## Does all the silicon leave? Notes on $\mathrm{WF_6}$ + $\mathrm{SiH_4}$

The assumption I want to test is that every silicon atom consumed in the reduction of $\mathrm{WF_6}$ leaves as a fluorosilane. I first write the balance with that assumption in place, then let some silicon stay in the tungsten film.

**Conventions.** All amounts are counted per tungsten atom deposited and summed over a full cycle. The cycle is in steady state, so the surface ends as it began and its adsorbed species drop out of the balance. "Consumed" means supplied minus what leaves unreacted. The symbols are:

- $h$: hydrogen atoms per silicon atom in the silane, so $h=4$ for $\mathrm{SiH_4}$
- $x$: silicon atoms consumed
- $g$: silicon atoms leaving as fluorosilane
- $y$: molecules of $\mathrm{H_2}$ released
- $b$: mean number of fluorine atoms per fluorosilane molecule, a molar average that excludes unreacted silane

I take these premises throughout: all fluorine leaves in fluorosilanes, all tungsten from the consumed $\mathrm{WF_6}$ stays in the film, and the hydrogen that leaves does so in fluorosilanes or as $\mathrm{H_2}$.

### Where the assumption enters

The mean fluorosilane is $\mathrm{SiH}_{4-b}\mathrm{F}_b$. The three element balances, with no hydrogen left in the film, are

$$
\text{F: } 6=bg,\qquad \text{Si: } x=g,\qquad \text{H: } hx=(4-b)g+2y .
$$

The assumption is the middle equation. The fluorine balance fixes $g=6/b$ without it. Setting $x=g$ then gives

$$
x_0=\frac{6}{b},\qquad y_0=\frac{3(h-4+b)}{b}.
$$

For $\mathrm{SiH_4}$, $h=4$ and $y_0=3$ whatever the value of $b$. The hydrogen yield then carries no information on the fluorosilane mixture, while the silane consumption does.

In a mixture of $\mathrm{SiHF_3}$ and $\mathrm{SiF_4}$, let $p$ be the mole fraction of $\mathrm{SiF_4}$. Then

$$
b=3(1-p)+4p=3+p .
$$

So a measured $x$ can be turned into a composition: $b=6/x$, and $p=6/x-3$. This inversion uses $x=g$, so I expect retained silicon to distort it.

### Dropping it

Let $\sigma$ silicon atoms stay in the film per tungsten atom. I first take them to be bare, with no hydrogen attached. The fluorine balance is unchanged, so $g=6/b$ still holds. The silicon balance becomes $x=g+\sigma$, and the hydrogen balance gives

$$
2y=h(g+\sigma)-(4-b)g .
$$

Therefore

$$
x=\frac{6}{b}+\sigma,\qquad
y=\frac{3(h-4+b)}{b}+\frac{h\sigma}{2}.
$$

Each retained silicon atom costs one extra silicon atom from the silane and releases $h/2$ extra molecules of $\mathrm{H_2}$. For the present mixture the whole balance reads

$$
\begin{aligned}
\mathrm{WF_6}+\left(\frac{6}{3+p}+\sigma\right)\mathrm{SiH_4}
\rightarrow{}&\mathrm{W}+\sigma\,\mathrm{Si}
+\frac{6(1-p)}{3+p}\,\mathrm{SiHF_3}\\
&+\frac{6p}{3+p}\,\mathrm{SiF_4}+(3+2\sigma)\,\mathrm{H_2}.
\end{aligned}
$$

This is the original balance plus $\sigma$ times $\mathrm{SiH_4}\rightarrow\mathrm{Si}+2\mathrm{H_2}$. The split is one of stoichiometry; the balance does not determine the elementary steps.

### First correction in the film composition

I now express the retention through the atomic fraction of silicon, $c$, counted among the tungsten and silicon atoms of the film:

$$
c=\frac{\sigma}{1+\sigma},\qquad
\sigma=\frac{c}{1-c}=c+c^2+\cdots .
$$

At fixed $b$, the first corrections are

$$
\delta x=c,\qquad \delta y=\frac{hc}{2}.
$$

For $\mathrm{SiH_4}$ the second is $2c$. Relative to $x_0$ and $y_0$, the two corrections are $bc/6$ and $2c/3$. Their ratio is $b/4$, so for a mixture that contains some $\mathrm{SiHF_3}$ the relative change in silane consumption is the smaller one.

What happens to the composition if I still use the old inversion? The apparent fluorine number is

$$
b_{\mathrm{app}}=\frac{6}{x}=\frac{b}{1+b\sigma/6}.
$$

Expanding to first order in $c$,

$$
b_{\mathrm{app}}-b=-\frac{b^2c}{6}.
$$

Since $p=b-3$, the apparent $\mathrm{SiF_4}$ fraction shifts by the same amount:

$$
\delta p=-\frac{(3+p)^2c}{6}.
$$

The sign is clear: retained silicon is mistaken for silicon that left with too little fluorine. The coefficient of $c$ grows in magnitude from $3/2$ for pure $\mathrm{SiHF_3}$ to $8/3$ for pure $\mathrm{SiF_4}$.

There is also an amplification. The relative error in $p$ has magnitude $b^2c/(6p)$, which is $b/p$ times the relative change $bc/6$ in $x$. The subtraction of 3 turns a modest error in $b$ into a larger relative error in $p$.

### Size for the mixture

I take a model case with an assumed $\mathrm{SiF_4}$ fraction $p$ = 0.4 and an assumed silicon fraction in the film $c$ = 0.03. These give $b$ = 3.4 and $\sigma$ = 0.0309. The results below belong to this model case.

| Quantity | All Si leaves | First correction included | Full balance |
|---|---:|---:|---:|
| $\mathrm{SiH_4}$ consumed per W | 1.7647 | 1.7947 | 1.7956 |
| $\mathrm{H_2}$ released per W | 3.0000 | 3.0600 | 3.0619 |
| Apparent $b$ from $6/x$ | 3.4000 | 3.3422 | 3.3414 |
| Apparent $p$ from $6/x-3$ | 0.4000 | 0.3422 | 0.3414 |

In the full balance, silane consumption rises by 1.75% and hydrogen release by 2.06%. The apparent $\mathrm{SiF_4}$ fraction falls by 0.0586, which is 14.6% of its true value. The amplification factor $b/p$ is 8.5 here. So the assumption matters more for the inferred gas composition than for either reagent balance.

I can turn this into a requirement on the film. Suppose I want the apparent $p$ to lie no more than $\Delta$ below the true one. At the limit,

$$
\frac{6}{b}+\sigma=\frac{6}{b-\Delta},
\qquad
\sigma_\Delta=\frac{6\Delta}{b(b-\Delta)}.
$$

For a chosen tolerance $\Delta$ = 0.01, the model mixture allows $\sigma_\Delta$ = 0.00521, or a silicon fraction of 0.518 at.% in the film.

### A warning sign in the silane count

If all silicon leaves as $\mathrm{SiHF_3}$ and $\mathrm{SiF_4}$, then $3\le b\le4$ and $x$ lies between $3/2$ and 2. If $\mathrm{SiHF_3}$ and $\mathrm{SiF_4}$ are the only fluorosilanes that leave, $x>2$ therefore proves that some silicon was retained. The old inversion would give a negative $p$ in that case.

The converse fails. The apparent $p$ reaches zero when $6/b+\sigma=2$, which gives

$$
\sigma=\frac{2p}{3+p},\qquad c=\frac{2p}{3(1+p)}.
$$

For the model mixture this is 19.0 at.% silicon. Below that content, the silane count still falls in the permitted range and looks like a mixture richer in $\mathrm{SiHF_3}$. A plausible value of $x$ is thus no proof that all the silicon left.

### Using hydrogen to remove the error

The hydrogen yield, which was useless for finding $b$, now becomes useful. With $\mathrm{SiH_4}$ and bare retained silicon, $y=3+2\sigma$, so

$$
\sigma=\frac{y-3}{2},\qquad
b=\frac{6}{x-\sigma}=\frac{12}{2x-y+3}.
$$

Two totals, silane consumed and hydrogen released, now give both unknowns. Putting the full-balance values from the table into the last formula returns $b$ = 3.4, the value I started from.

This repair rests on the retained silicon being bare. To see how much, let each retained silicon atom keep $r$ hydrogen atoms, with $0\le r\le4$. The hydrogen balance gains a term $r\sigma$ for hydrogen in the film:

$$
4x=(4-b)g+r\sigma+2y,
\qquad
y=3+\frac{(4-r)\sigma}{2}.
$$

The silane count stays at $x=6/b+\sigma$. The repaired formula then returns

$$
b_{\mathrm{rep}}=\frac{12}{12/b+r\sigma/2}
=\frac{b}{1+br\sigma/24},
$$

and its first-order error is

$$
b_{\mathrm{rep}}-b=-\frac{b^2rc}{24}.
$$

This is $r/4$ of the error made by $6/x$. With bare silicon the repair is complete. With $r=4$ the retained silicon releases no hydrogen, $y$ stays at 3, and the repair gains nothing.

For an assumed $r$ = 1 in the model film, the repaired $p$ is too low by 0.0148, against 0.0586 without the hydrogen measurement.

The fraction inferred from silane alone falls through zero at 19.0 at.% silicon, where the repaired value for $r=1$ is still 0.29. The curves show the inferred $\mathrm{SiF_4}$ fraction against the silicon content $c$ of the film, with the true fraction held at $p$ = 0.4. For bare silicon, $r=0$, the repaired value stays at the true one throughout.

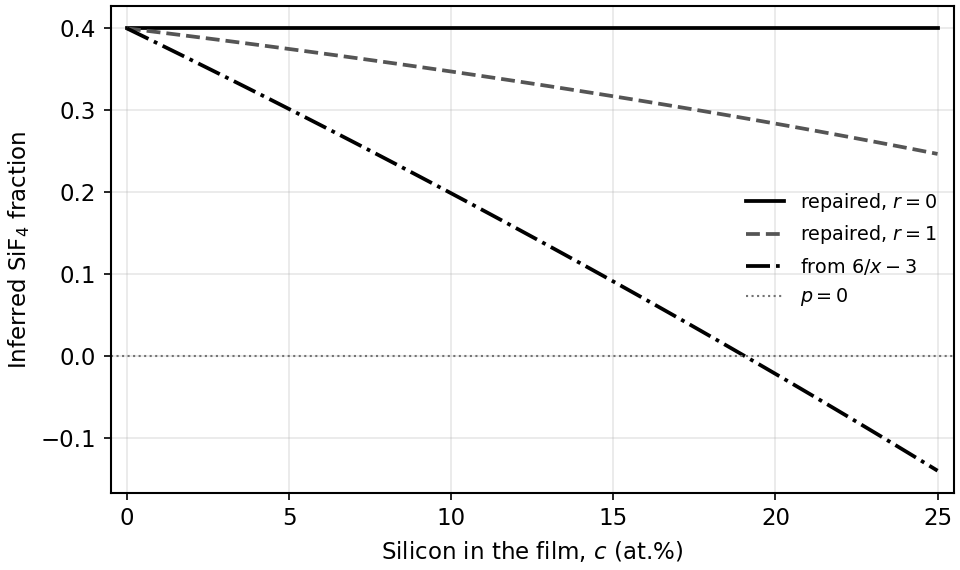

### What I keep from this

The relation $g=6/b$ survives, because it comes from fluorine alone. The step from silicon leaving to silicon consumed needs the extra term $\sigma$. With bare retained silicon, I will use

$$
x=\frac{6}{b}+\frac{c}{1-c},\qquad
y=3+\frac{2c}{1-c}
$$

for $\mathrm{SiH_4}$, and I will not read a $\mathrm{SiHF_3}$ to $\mathrm{SiF_4}$ ratio from silane consumption until the silicon content of the film is known.